Monoxide pressure at the element–dioxide contact

1. Statement

Let M be an element, such as Si or Ge, with a condensed dioxide MO₂ and a gaseous monoxide MO. Where the element and the dioxide touch, the monoxide is formed by the reaction

M(c) + MO₂(c) ⇌ 2 MO(g),   (1)

in which (c) marks a condensed phase and (g) the gas. Let ΔG°, ΔH° and ΔS° be the standard Gibbs energy, enthalpy and entropy of reaction (1) as written, that is, for two moles of MO, and let p° be the standard pressure.

Theorem. Under premises P1 to P4 of section 2, the partial pressure of the monoxide in equilibrium with both condensed phases at the temperature T is

p_eq = p° exp[−ΔG°/(2RT)],   (2)

where R is the molar gas constant. The slope of its logarithm against reciprocal temperature is

d ln(p_eq/p°)/d(1/T) = −ΔH°/(2R),   (3)

with ΔH° taken at the temperature at which the slope is read.

Corollary A (direction). If the monoxide pressure p is below p_eq, reaction (1) runs forward and consumes element and dioxide in equal molar amounts. If p is above p_eq, it runs backward and deposits both.

Corollary B (temperature law). If the standard heat capacity of reaction ΔC° is constant, and ΔH_r and ΔS_r are the values of ΔH° and ΔS° at a reference temperature T_r, then

ln(p_eq/p°) = −ΔH_r/(2RT) + ΔS_r/(2R) + [ΔC°/(2R)] [ln(T/T_r) − 1 + T_r/T].   (4)

Corollary C (total pressure). If P4 is replaced by the premise that element and dioxide have constant molar volumes V_M and V_D, the equilibrium monoxide pressure at the total pressure P is

p_P = p_eq exp[(V_M + V_D)(P − p°)/(2RT)].   (5)

Corollary D (oxygen pressure). Let p_c be the oxygen pressure at which element and dioxide coexist. At the same temperature and any oxygen pressure p_ox, the monoxide pressure in equilibrium with whichever of the two phases is stable is

p = p_eq exp[−½ |ln(p_ox/p_c)|].   (6)

It is therefore greatest at the contact, where p_ox = p_c.

Corollary E (finite supply). Let a dioxide film on the element face a closed gas space of fixed volume L per unit film area, initially free of monoxide. Bringing this space to p_eq consumes a mean dioxide thickness

δ = V_D p_eq L/(2RT).   (7)

2. Conventions and premises

The subscripts M, D and MO denote the element, the dioxide and the monoxide. The symbol p is the partial pressure of MO, and P is the total pressure. The standard state of a condensed substance is the pure phase at T and p°. The standard state of a gas is the pure ideal gas at T and p°. Standard quantities are thus functions of temperature alone.

For any standard molar quantity X°, the reaction quantity is products minus reactants:

ΔX° = 2X°_MO − X°_M − X°_D.   (8)

A positive ΔH° means that the forward reaction absorbs heat. The chemical potential μ of a pure substance equals its molar Gibbs energy, so ΔG° = 2μ°_MO − μ°_M − μ°_D. Since G = H − TS for each substance,

ΔG° = ΔH° − TΔS°.   (9)

The premises are the following.

P1. The element and the dioxide are both present as pure phases of fixed composition, and no third condensed phase takes part. Each has a molar Gibbs energy that is a smooth function of temperature and pressure, with no contribution from interfaces or from non-hydrostatic stress. Neither changes its structure in the temperature interval considered. An amorphous dioxide is admitted on the same terms, with its own Gibbs energy.

P2. Temperature and total pressure are uniform. The monoxide can pass between the contact and the gas, and reaction (1) can proceed in either direction until equilibrium is reached.

P3. The gas is an ideal mixture. Any other gas in it is insoluble in the condensed phases.

P4. The chemical potentials of the condensed phases are given their standard values at every total pressure considered.

3. Proof of the pressure formula

Step 1: the chemical potentials. For a pure substance at fixed temperature, dμ equals the molar volume times the change of pressure. The molar volume of an ideal gas at the pressure p′ is RT/p′. In an ideal mixture each component has the chemical potential that it would have as a pure gas at its partial pressure. By P3, integration from p° to p therefore gives

μ_MO = μ°_MO + ∫ (RT/p′) dp′ = μ°_MO + RT ln(p/p°).   (10)

By P1 the condensed phases have no mixing terms, and by P4 they have no pressure terms, so

μ_M = μ°_M,   μ_D = μ°_D.   (11)

Step 2: the extent of reaction. Consider a closed system that holds the amounts n_M and n_D of the condensed phases, the amount n of monoxide and the amount n_x of all other gases together. When reaction (1) advances by the extent dξ, conservation of M atoms and of O atoms requires

dn_M = −dξ,   dn_D = −dξ,   dn = 2 dξ,   dn_x = 0.   (12)

Step 3: the change of Gibbs energy. At fixed T and P the Gibbs energy of the system changes by dG = Σ μ_i dn_i, summed over all substances. Inserting (12) gives

dG/dξ = 2μ_MO − μ_M − μ_D.   (13)

With (10) and (11), the standard potentials combine into ΔG° according to (8), and the logarithm appears twice:

dG/dξ = ΔG° + 2RT ln(p/p°).   (14)

Step 4: equilibrium. By the second law, a closed system at fixed T and P is in equilibrium at the minimum of G. Both condensed phases are present by P1, so ξ can be varied in either direction, and the derivative (14) must vanish at the minimum:

ΔG° + 2RT ln(p_eq/p°) = 0.   (15)

Equivalently, the equilibrium constant of reaction (1) is

K = (p_eq/p°)² = exp[−ΔG°/(RT)].

A pressure is positive, so the positive square root is taken, and this is (2).

Step 5: the stationary point is a minimum. Let n_x be positive. The partial pressure is then p = Pn/(n + n_x), and with dn/dξ = 2,

d ln p/dξ = 2[1/n − 1/(n + n_x)] = 2n_x/[n(n + n_x)].

Differentiating (14) once more gives

d²G/dξ² = 4RT n_x/[n(n + n_x)] > 0.   (16)

Thus G is strictly convex in ξ and has at most one stationary point, which is a minimum. As n grows from zero, p rises from zero toward P. The minimum is therefore reached provided that p_eq < P and that neither condensed phase is used up first.

Step 6: a gas space of fixed volume. At fixed temperature and fixed gas volume V, the quantity to be minimised is the Helmholtz energy A. Its differential is again Σ μ_i dn_i, so dA/dξ equals the right side of (14). Now p = nRT/V, which gives d ln p/dξ = 2/n and

d²A/dξ² = 4RT/n > 0.   (17)

The minimum again lies at the pressure (2), and this holds with or without other gases.

Neither the amounts of the condensed phases, nor the area of their contact, nor n_x appears in (15). The pressure p_eq is consequently a function of temperature alone. It is also independent of how the reaction is scaled: multiplying (1) by a positive factor λ multiplies both terms of (15) by λ and leaves the root unchanged. The factor 2 in (2) thus converts ΔG° into the Gibbs energy per mole of monoxide.

4. Proof of the slope formula

At the fixed pressure p°, each substance obeys dμ°/dT = −S°. Forming the combination (8) gives

dΔG°/dT = −ΔS°.   (18)

The quotient rule, followed by (18) and (9), yields the Gibbs–Helmholtz relation:

d(ΔG°/T)/dT = −ΔS°/T − ΔG°/T² = −(TΔS° + ΔG°)/T² = −ΔH°/T².   (19)

By (2), ln(p_eq/p°) is ΔG°/T multiplied by the constant −1/(2R). Hence

d ln(p_eq/p°)/dT = ΔH°/(2RT²).   (20)

Put u = 1/T, so that dT/du = −T². The chain rule gives

d ln(p_eq/p°)/du = −T² ΔH°/(2RT²) = −ΔH°/(2R),

which is (3). The temperature dependence of ΔH° and ΔS° was left unrestricted in this argument. By (20), p_eq rises with temperature wherever ΔH° is positive.

Inserting (9) into (2) gives

ln(p_eq/p°) = −[ΔH°/(2R)] u + ΔS°/(2R).   (21)

If ΔH° and ΔS° are frozen at their values for one temperature, the right side of (21) is a straight line in u that meets the curve there and has the slope (3). It is therefore the tangent, and its intercept at u = 0 is ΔS°/(2R). The slope multiplied by −R is ΔH°/2, the enthalpy per mole of monoxide, and the slope multiplied by −2R is the enthalpy of reaction (1).

5. Proofs of the corollaries

Corollary A. Subtracting (15) from (14) eliminates ΔG°:

dG/dξ = 2RT ln(p/p_eq).   (22)

A spontaneous change at fixed T and P lowers G. For p < p_eq the derivative is negative, so ξ increases, and by (12) one mole of element and one mole of dioxide disappear for every two moles of monoxide formed. For p > p_eq the derivative is positive and ξ decreases. If removal of gas holds p below p_eq, the derivative stays negative for as long as both phases remain, so no equilibrium is reached before one of them is used up.

Corollary B. At constant pressure each substance obeys dH°/dT = C° and dS°/dT = C°/T, where C° is its molar isobaric heat capacity. The combination (8) gives Kirchhoff's relations

dΔH°/dT = ΔC°,   dΔS°/dT = ΔC°/T.   (23)

For constant ΔC°, integration from T_r to T yields

ΔH° = ΔH_r + ΔC°(T − T_r),   ΔS° = ΔS_r + ΔC° ln(T/T_r).   (24)

The first term of (21) becomes −ΔH_r/(2RT) − [ΔC°/(2R)](1 − T_r/T). The second becomes ΔS_r/(2R) + [ΔC°/(2R)] ln(T/T_r). Their sum is (4).

The curvature of the plot follows from (3), (23) and dT/du = −T²:

d² ln(p_eq/p°)/du² = T² ΔC°/(2R).   (25)

The plot is a straight line if ΔC° vanishes throughout the interval, and it lies below its tangents if ΔC° is negative throughout.

The slope of a chord between two temperatures T₁ < T₂ is the mean of the local slope (3) over u. By (24), ΔH° is linear in T, so its mean is its value at the mean of T = 1/u. That mean is the integral of du/u from 1/T₂ to 1/T₁, divided by the length of the interval:

T_m = ln(T₂/T₁)/(1/T₁ − 1/T₂) = T₁T₂ ln(T₂/T₁)/(T₂ − T₁).   (26)

Two equilibrium pressures therefore determine the reaction enthalpy at T_m:

ΔH°(T_m) = 2R ln[p_eq(T₂)/p_eq(T₁)]/(1/T₁ − 1/T₂).   (27)

Corollary C. With constant molar volumes, integration of dμ = V_M dP and dμ = V_D dP from p° to P replaces (11) by

μ_M = μ°_M + V_M(P − p°),   μ_D = μ°_D + V_D(P − p°).

Equations (10) and (13) do not rest on P4 and remain valid. Setting (13) equal to zero gives

ΔG° − (V_M + V_D)(P − p°) + 2RT ln(p_P/p°) = 0.

Subtracting (15) leaves 2RT ln(p_P/p_eq) = (V_M + V_D)(P − p°), which is (5). For total pressures between zero and 2p°, the difference P − p° is at most p° in magnitude. The effect of P4 on the result in that range is thus bounded by

|ln(p_P/p_eq)| ≤ ε,   ε = (V_M + V_D) p°/(2RT).   (28)

Corollary D. Let the gas contain O₂ at the partial pressure p_ox, let the reactions with oxygen be in equilibrium, and allow one of the two condensed phases to be absent. Define the standard Gibbs energies of formation g₁ and g₂ by

M(c) + ½ O₂ ⇌ MO(g),   g₁ = μ°_MO − μ°_M − ½ μ°_ox,

M(c) + O₂ ⇌ MO₂(c),   g₂ = μ°_D − μ°_M − μ°_ox,

where μ°_ox is the standard chemical potential of O₂. The oxygen terms cancel in 2g₁ − g₂, and comparison with (8) shows that

ΔG° = 2g₁ − g₂.   (29)

Write x = ln(p_ox/p°), so that the chemical potential of oxygen is μ°_ox + RTx, as in (10). Converting one mole of element into dioxide changes the Gibbs energy by g₂ − RTx. This change vanishes at

x_c = ln(p_c/p°) = g₂/(RT).   (30)

For x < x_c the change is positive and the element is the stable phase. For x > x_c it is negative and the dioxide is the stable phase.

Over the element, equilibrium of M + ½ O₂ ⇌ MO requires g₁ + RT ln(p/p°) − RTx/2 = 0, or

ln(p/p°) = −g₁/(RT) + x/2.   (31)

Over the dioxide, equilibrium of MO₂ ⇌ MO + ½ O₂ requires g₁ − g₂ + RT ln(p/p°) + RTx/2 = 0, or

ln(p/p°) = (g₂ − g₁)/(RT) − x/2.   (32)

At x = x_c both right sides equal −(2g₁ − g₂)/(2RT), which by (29) and (2) is ln(p_eq/p°). Hence ln(p/p_eq) equals (x − x_c)/2 where the element is stable and −(x − x_c)/2 where the dioxide is stable. Both expressions equal −½|x − x_c| on their own ranges, and x − x_c = ln(p_ox/p_c). This proves (6).

Suppose that each face of a dioxide film is in local equilibrium at the same temperature, the inner face with the element and the outer face with oxygen at p_ox > p_c. By (6) and (10), the chemical potential of the monoxide at the inner face then exceeds that at the outer face by ½RT ln(p_ox/p_c). Transfer of monoxide from the contact to the outer face lowers the Gibbs energy by this amount per mole.

Corollary E. Let reaction (1) be the sole source of monoxide, and let the molar volume V_D serve to convert an amount of dioxide into a thickness. By the ideal gas law, the gas space holds p_eq L/(RT) moles of monoxide per unit film area at equilibrium. By (12), half as many moles of dioxide have been consumed. Multiplication by V_D gives (7).

On a substrate thick enough not to be used up, a film of initial thickness d is still present at equilibrium if δ < d. By (7) this is the condition

L < L_c,   L_c = 2RTd/(V_D p_eq).   (33)

For L > L_c the whole film is converted, giving 2d/V_D moles of monoxide per unit area. The final pressure is then 2RTd/(V_D L) = p_eq L_c/L, which is below p_eq.

6. Numerical illustration: a model Ge/GeO₂ gate stack at 450 °C

Take a model stack of the Ge/GeO₂ kind that obeys P1 to P4, with the reaction Ge + GeO₂ ⇌ 2 GeO(g). The temperature is 450 °C, or T = 723.15 K, and the standard pressure is p° = 100 kPa. The following parameters are assumed round values, so every result below belongs to the model and not to the real materials.

Assumed reference temperature: T_r = 300 K
Assumed reaction enthalpy at T_r: ΔH_r = 460 kJ/mol
Assumed reaction entropy at T_r: ΔS_r = 360 J/(mol K)
Assumed heat capacity of reaction, constant from T_r to 500 °C: ΔC° = −20 J/(mol K)
Assumed molar volume of the element: V_M = 15 cm³/mol
Assumed molar volume of the dioxide: V_D = 30 cm³/mol

Pressure. At the temperature of the stack, (24) gives ΔH° = 451.5 kJ/mol and ΔS° = 342.4 J/(mol K). By (9), ΔG° = 203.9 kJ/mol. With 2RT = 12.03 kJ/mol, the exponent in (2) is −ΔG°/(2RT) = −16.96, and

p_eq = 0.00432 Pa.

Raising the assumed ΔH_r by 10 kJ/mol at fixed ΔS_r and ΔC° would divide this pressure by 2.30. The bound (28) on the effect of the condensed volumes is ε = 3.7 × 10⁻⁴.

Slope. Equation (3) gives

d ln(p_eq/p°)/d(1/T) = −2.72 × 10⁴ K,

which corresponds to 225.8 kJ per mole of GeO. By (20), ln p_eq rises by 0.0519 per kelvin. Equations (24), (9) and (2) give the following values at the temperature of the stack and on either side of it.

At 400 °C: ΔH° = 452.5 kJ/mol, ΔG° = 221.1 kJ/mol, p_eq = 2.64 × 10⁻⁴ Pa
At 450 °C: ΔH° = 451.5 kJ/mol, ΔG° = 203.9 kJ/mol, p_eq = 0.00432 Pa
At 500 °C: ΔH° = 450.5 kJ/mol, ΔG° = 186.8 kJ/mol, p_eq = 0.0488 Pa

The pressure rises by a factor of 185 across this interval. Inserting the two outer pressures into (27) returns 451.6 kJ/mol, which is the value of (24) at T_m = 720.8 K. The tangent drawn at 450 °C overestimates the pressure by 0.32 % at the lower end and by 0.26 % at the upper end, with the sign that (25) requires for a negative ΔC°.

Closed space. Let the dioxide film be d = 5 nm thick and face a closed gas space with L = 10 cm. By (7), saturating that space consumes a mean thickness δ = 0.00108 nm. This is less than d, so both phases remain and the pressure settles at p_eq. By (33), the film would be used up at a gas volume per unit area of L_c = 464 m.

Pumped space. Let the GeO pressure over the same stack instead be held at 0.0001 Pa, which is below p_eq. Equation (22) gives dG/dξ = −45.3 kJ/mol, so the reaction runs forward and consumes the dioxide together with an equal molar amount of the element. Solving (4) for the temperature at which p_eq equals the imposed pressure gives 384 °C. Since ΔH° is positive over the whole range of the model, p_eq rises with temperature by (20), and at this GeO pressure the model contact is driven toward decomposition at every temperature of that range above 384 °C.

The equilibrium GeO pressure p_eq from (4) is plotted on a logarithmic scale against temperature for the assumed ΔH_r, ΔS_r and ΔC°; at pressures below the curve reaction (1) consumes Ge and GeO₂, and above it the reaction deposits both. The curve crosses the imposed pressure of 0.0001 Pa at 384 °C. The second curve, with ΔH_r raised by 10 kJ/mol at fixed ΔS_r and ΔC°, lies lower and moves this crossing to a higher temperature.

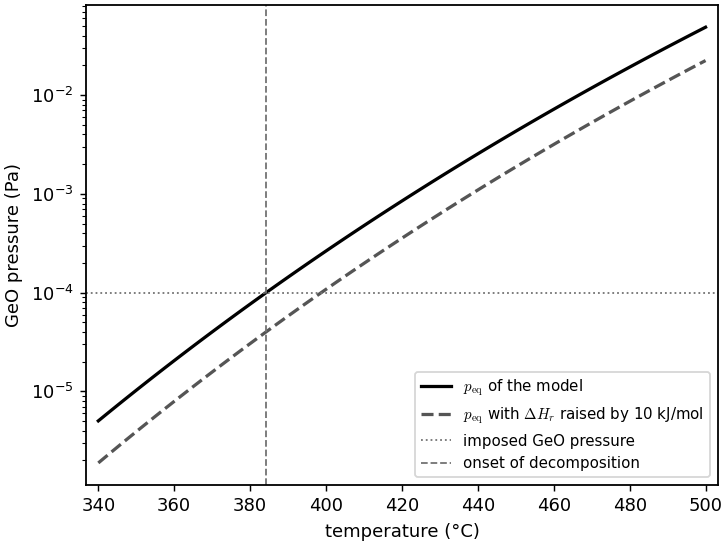

